CRITICAL ASPECT RATIO FOR INHIBITOR-INDUCED ETCH STOP

Ions clear an inhibitor from the floor of a hole while the plasma deposits it again. If the ion flux falls toward zero with depth while the deposition rate stays constant, there is a depth at which the floor stays covered and etching stops. We derive that depth for the centre of a round hole. At each line marked "Predict", work out your own answer before reading on.

1. Conventions and premises

The hole is a circular cylinder of diameter D and radius a = D/2. Its mouth lies in the horizontal top plane of a mask, and the z axis points down along the axis of the hole. The depth h is the distance from the mouth to the centre of the floor, so it includes the mask thickness h₀. The aspect ratio is depth over diameter:

A = h/D.

"Open field" means a horizontal surface that is not shadowed by any wall. The elementary charge is e and Boltzmann's constant is k.

P1. Ion energy. Singly charged ions of mass M cross the plane of the mouth with a flux Γ₀ (ions per unit area and time) that is uniform and steady. Each has the axial kinetic energy eV, where V > 0 is the accelerating potential drop.

P2. Ion spread. The two transverse velocity components have a Maxwellian distribution at the ion temperature Tᵢ, with zero mean, independent of the position of entry.

P3. Flight. Inside the hole the ions move in straight lines, without collisions or electric fields. An ion that touches the side wall is absorbed.

P4. Shape. The mouth keeps its diameter and its position. The floor is horizontal at its centre, and neither the rest of the floor nor any deposit blocks a straight line from that centre to the mouth.

P5. Inhibitor. Inhibitor is deposited at a rate J (particles per unit area and time) that is independent of depth and of the amount already present. It fills bare sites first. With N particles per unit area, and N₁ in one complete layer, the covered fraction is θ = N/N₁ for N < N₁ and θ = 1 otherwise.

P6. Removal. An ion landing on a covered site removes on average Yₚ inhibitor particles and no silicon. An ion landing on a bare site removes on average Y silicon atoms. Both yields are the same for all arriving ions, whatever their direction. There is no other removal process, and removed material does not return.

P7. Time scales. The coverage is taken to have its steady value at the current depth, whenever such a value exists.

In the open field the ions can remove inhibitor at the rate YₚΓ₀. The deposition rate is a fraction q of this removal rate:

q = J/(YₚΓ₀), with 0 < q < 1.   (1)

2. The directions of the ions

Predict: a heavy ion and a light ion have the same axial energy and the same transverse temperature. Which one has the wider spread of directions?

By P1 the axial speed satisfies

Mvz²/2 = eV.   (2)

By P2 the probability density of the transverse velocity (vx, vy) is

g(vx, vy) = [M/(2πkTᵢ)] exp[−M(vx² + vy²)/(2kTᵢ)].   (3)

Counting ions as they cross a horizontal plane weights each velocity by vz. All ions have the same vz, so this weight cancels on normalisation, and (3) also describes the ions that enter the hole.

A straight path is fixed by its entry point and by its sideways displacement per unit depth. Call this two-component quantity the slope:

s = (vx/vz, vy/vz).

Its magnitude |s| is the tangent of the angle between the path and the axis. Substituting vx = vz sx and vy = vz sy gives dvx dvy = vz² d²s, so the density of slopes is p(s) = vz² g. By (2), the combination Mvz²/(2kTᵢ), which now appears both in the prefactor and in the exponent, equals

Λ = eV/(kTᵢ).   (4)

The density of slopes is therefore

p(s) = (Λ/π) exp(−Λ|s|²).   (5)

To find the fraction of ions with slope magnitude below some value σ, add up rings of area 2π|s| d|s|. With the substitution y = Λ|s|², for which dy = 2Λ|s| d|s|,

P(σ) = ∫ from 0 to σ of 2Λ|s| exp(−Λ|s|²) d|s|
     = ∫ from 0 to Λσ² of exp(−y) dy
     = 1 − exp(−Λσ²).   (6)

This tends to 1 as σ grows, which confirms the normalisation. The variable y has the density exp(−y) and hence the mean 1, so the root-mean-square slope is 1/√Λ.

Answer: the two spreads are equal. Both the transverse and the axial speed scale as 1/√M, and the mass has cancelled from (5).

3. The ion flux at the centre of the floor

Predict: which ions can reach the centre of the floor? Is the limiting slope 1/A or half of that?

Let ρ be the horizontal position at which an ion crosses the mouth, measured from the axis, so that |ρ| ≤ a. The number of ions per unit time that enter through the element d²ρ with slopes in d²s is

Γ₀ p(s) d²ρ d²s.

By P3 such an ion reaches the depth h at the horizontal position

r = ρ + hs,

unless it has met the wall. A cylinder is convex, so a straight segment joining a point of the mouth to a point inside the cylinder does not leave it. An ion with |ρ| ≤ a and |r| < a has therefore not been absorbed by the wall on the way.

At a fixed slope the map from ρ to r is a translation, so d²r = d²ρ. Dividing the number of arriving ions by d²r and summing over the slopes that lead back to the mouth gives the flux through a horizontal element at r:

Γ(r, h) = Γ₀ ∫ p(s) d²s, taken over |r − hs| ≤ a.   (7)

Both Γ₀ and Γ count ions per unit horizontal area, so (7) needs no further cosine factor.

At the centre r = 0, and by P4 all the paths counted in (7) are open. The region of integration becomes the disc

|s| ≤ a/h = (1/2)/A.

Answer: the limiting slope is half of 1/A. The centre is one radius away from the wall, whereas A is defined with the diameter.

Put σ = (1/2)/A in (6). The flux at the centre, as a fraction f of the open-field flux, is

f(A) = Γ(0, h)/Γ₀ = 1 − exp[−Λ/(4A²)].   (8)

As A tends to zero the exponential vanishes and f tends to 1. For large A the expansion 1 − exp(−y) = y − y²/2 + … gives the leading term f ≈ Λ/(4A²), which tends to zero. The derivative is

df/dA = −[Λ/(2A³)] exp[−Λ/(4A²)],   (9)

which is negative for every A > 0. Thus f falls continuously from 1 to 0 and takes each value between them once.

Predict: can a point off the axis, at the same depth, receive more ions than the centre?

For such a point the region in (7) is a disc of the same radius a/h, with its centre shifted to r/h. The shift gives up an area in which |s| < a/h and gains an equal area in which |s| > a/h. Since p decreases with |s|, the loss exceeds the gain.

Answer: no. At a given depth the ion flux is greatest on the axis.

4. The competition on the floor

Predict: the ion flux at the centre is fΓ₀. Is the etch rate there proportional to f(1 − q) or to f − q?

By P5 the inhibitor arrives at the rate J. By P6 the ions that land on the covered fraction θ remove it at the rate YₚfΓ₀θ. With (1), the balance is

dN/dt = J − YₚfΓ₀θ = YₚΓ₀(q − fθ).   (10)

There are three cases.

If f > q, the right side is negative at θ = 1, so any inhibitor beyond one layer is removed. Below one layer N = N₁θ, and (10) is a linear equation for θ. Its solution relaxes exponentially, with the time constant N₁/(YₚfΓ₀), to

θ = q/f.   (11)

If f = q, the same relaxation leads to θ = 1, and no bare site is left.

If f < q, then q − fθ is at least q − f, which is positive. The first layer is completed in a finite time, and after that the deposit grows at the constant rate YₚΓ₀(q − f).

Silicon is removed from the bare fraction 1 − θ. If n is the number of silicon atoms per unit volume, the centre of the floor descends at the rate

R = YfΓ₀(1 − θ)/n.

Define R₀ = YΓ₀/n, the rate at which the ions would etch bare silicon in the open field. For f > q, P7 allows us to insert (11):

R = R₀ f (1 − q/f) = R₀(f − q).   (12)

For f ≤ q the floor is covered and R = 0.

Answer: the rate is proportional to f − q. Shadowing reduces the removal term R₀f, while the inhibitor subtracts the same amount qR₀ at every depth at which etching continues.

Equation (12) also shows that q is the fraction of the bare open-field rate that is lost to the inhibitor. Setting f = 1 gives the net open-field rate R₀(1 − q), which is positive because q < 1.

5. The critical aspect ratio

Predict: combine (8) and (12). At what aspect ratio does the rate reach zero, and can there be more than one such value?

The rate vanishes when f = q. Since f takes each value between 0 and 1 once, and 0 < q < 1, there is one solution. Call it Aₛ, the stop value. It satisfies

1 − exp[−Λ/(4Aₛ²)] = q.

Isolate the exponential:

exp[−Λ/(4Aₛ²)] = 1 − q.

Take the logarithm and change the sign of both sides:

Λ/(4Aₛ²) = L, where L = ln(1/(1 − q)).   (13)

Because 0 < 1 − q < 1, the number L is positive. Solve for the positive root and insert (4):

Aₛ = (1/2) √[ (eV/kTᵢ) / ln(1/(1 − q)) ].   (14)

Answer: under P1 to P7, and for 0 < q < 1, the centre of the floor etches when A < Aₛ and does not etch when A ≥ Aₛ. The stop depth is hₛ = DAₛ. We take h₀ < hₛ from here on, so that etching can begin.

6. What the result depends on

Predict: which of these changes doubles the stop depth: doubling D, doubling V at fixed q, or doubling both Γ₀ and J?

Equation (14) contains two dimensionless numbers, Λ and q. The diameter is in neither, so hₛ is proportional to D. At fixed q and Tᵢ the stop depth is proportional to √V. Doubling Γ₀ and J together leaves q unchanged, so it doubles the rate (12) and leaves the stop where it was.

Answer: doubling D. At fixed q the voltage would have to be multiplied by four. If a change of voltage also changes Yₚ, Γ₀ or J, the new q has to be found from (1) before (14) is used.

Now consider the ends of the range of q. For small q, L = q + q²/2 + …, and so

Aₛ = (1/2) √(Λ/q) (1 − q/4 + …).

The stop recedes to infinite depth as the deposition vanishes. As q approaches 1, L grows without bound and Aₛ tends to zero, in agreement with the vanishing of the open-field rate R₀(1 − q).

Between these ends, dL/dq = 1/(1 − q) and Aₛ is proportional to 1/√L. The logarithmic sensitivity is therefore

d ln Aₛ / d ln q = −q/[2(1 − q)L].   (15)

The stop condition can also be turned round. A target aspect ratio Aₜ lies short of the stop if f(Aₜ) > q. This can be read as a limit on the deposition or, at fixed q, as a requirement on the voltage:

q < 1 − exp[−Λ/(4Aₜ²)], or equivalently V > 4Aₜ² L kTᵢ/e.   (16)

7. The approach to the stop

Predict: does the floor reach hₛ in a finite time?

Let u = h/hₛ = A/Aₛ. By (13), Λ/(4A²) = L/u², and since exp(−L) = 1 − q, equation (8) becomes

f = 1 − (1 − q)^(1/u²).

The depth obeys dh/dt = R. Using (12) and separating the variables gives the time needed to go from u₀ = h₀/hₛ to a value u < 1:

t(u) = (hₛ/R₀) ∫ from u₀ to u of du′ / [(1 − q) − (1 − q)^(1/u′²)].   (17)

The denominator vanishes at u′ = 1. To see how it does so, evaluate (9) at Aₛ with the help of (13):

df/dA at Aₛ = −2(1 − q)L/Aₛ.

To first order in the remaining depth, f − q = 2(1 − q)L(hₛ − h)/hₛ. Equation (12) then gives

d(hₛ − h)/dt = −(hₛ − h)/τ, with τ = hₛ/[2R₀(1 − q)L].   (18)

Answer: no. The denominator in (17) has a simple zero, so the integral diverges logarithmically as u approaches 1. The remaining depth decays exponentially at late times, with the time constant τ.

8. A thermal spread in the axial motion

Premise P1 gave every ion the same axial energy. For this section, replace it by the following: the ions start from a Maxwellian at Tᵢ in all three components, and those moving toward the wafer fall through V without collisions. Keep the other premises, including the equal yields of P6.

Predict: does the added axial energy move the stop to a larger or a smaller aspect ratio, and by how much at most?

Let v be the initial axial speed and w = Mv²/(2kTᵢ) the initial axial energy in units of kTᵢ. The flux of ions in the interval dv is proportional to v exp(−w) dv. Since dw is proportional to v dv, the normalised distribution of w in the flux is exp(−w) dw.

An ion with a given w arrives with the axial energy eV + wkTᵢ, so (6) holds for it with Λ replaced by Λ + w. Write x = 1/(4A²) and average over w:

f = ∫ from 0 to ∞ of exp(−w) [1 − exp(−(Λ + w)x)] dw
  = 1 − exp(−Λx)/(1 + x).

Setting this equal to q and taking the logarithm gives

Λx + ln(1 + x) = L.   (19)

The left side rises from zero without bound, so there is one root. For x > 0 we have 0 < ln(1 + x) < x, and the root lies between L/(Λ + 1) and L/Λ. The corresponding aspect ratio Aₛ′ = 1/(2√x) therefore satisfies

Aₛ < Aₛ′ < Aₛ √(1 + 1/Λ).   (20)

Answer: the stop moves to a larger aspect ratio. Since √(1 + 1/Λ) < 1 + 1/(2Λ), the relative shift is less than 1/(2Λ).

9. Numerical illustration: a silicon via in SF₆/O₂ at 50 V

Take a model of a silicon via etched in an SF₆/O₂ plasma, with the inhibitor of P5 standing for a layer supplied by the oxygen, and with silicon removed according to P6. The potential drop is V = 50 V, the via diameter is D = 200 nm and the mask thickness is h₀ = 200 nm. We assume kTᵢ = 0.1 eV, q = 0.3 and R₀ = 10 nm/s. The results below rest on these three assumed parameters and belong to the model.

Predict: can this via be etched to a target aspect ratio of 25?

From (4), Λ = 500, so the root-mean-square slope is 0.0447. From (13), L = 0.3567. Equation (14) gives

Aₛ = (1/2) √(500/0.3567) = 18.72,

and the stop depth is hₛ = 3744 nm, measured from the top of the mask. With the axial spread of Section 8, the root of (19) gives Aₛ′ = 18.74, within the bound of 0.10 percent on the shift.

The open field etches at R₀(1 − q) = 7 nm/s. At the centre of the via, equations (8), (11) and (12) give:

A = 5: f = 0.993, θ = 0.302, R = 6.93 nm/s
A = 10: f = 0.713, θ = 0.420, R = 4.13 nm/s
A = 15: f = 0.426, θ = 0.704, R = 1.26 nm/s
A = 18: f = 0.320, θ = 0.937, R = 0.201 nm/s

By (17), the centre reaches the fraction u = 0.9 of the stop depth after 1161 s. The open field loses the same thickness of silicon in 453 s. The final approach has the time constant τ = 750 s, from (18). The sensitivity (15) is −0.601, so a small relative increase in q lowers the stop depth by 0.601 times that relative amount.

Answer: the target of 25 lies beyond Aₛ, and no etching time reaches it. By (16), reaching it requires q below 0.181 at 50 V, or a potential drop above 89.2 V with q held at 0.3. With the parameters as chosen, the centre of the via approaches the aspect ratio 18.7 and goes no deeper.

How does the etch rate at the centre fall as the via deepens, and what moves the stop out to the target? The plot of R against A, from (8) and (12) with kTᵢ = 0.1 eV and R₀ = 10 nm/s, shows the rate reaching zero at Aₛ = 18.7 for q = 0.3 and V = 50 V, whereas without inhibitor it stays positive at every depth. Lowering q to 0.181 lifts the curve, raising V to 89.2 V stretches it along the A axis, and either change alone puts the stop at A = 25.

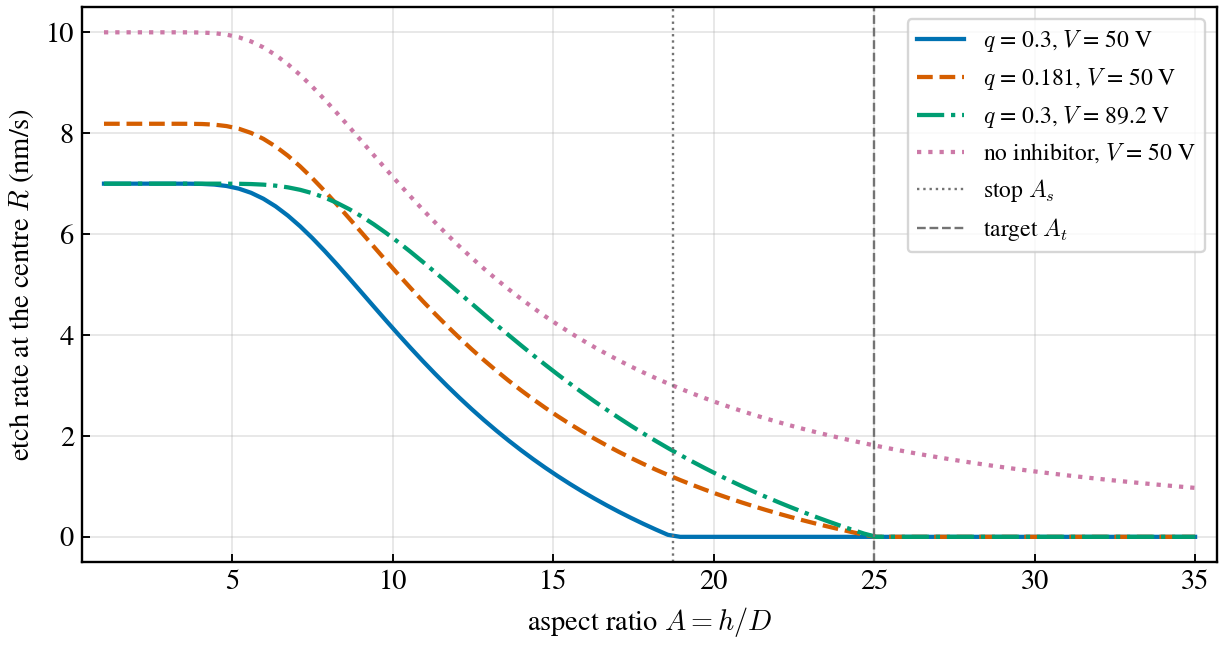

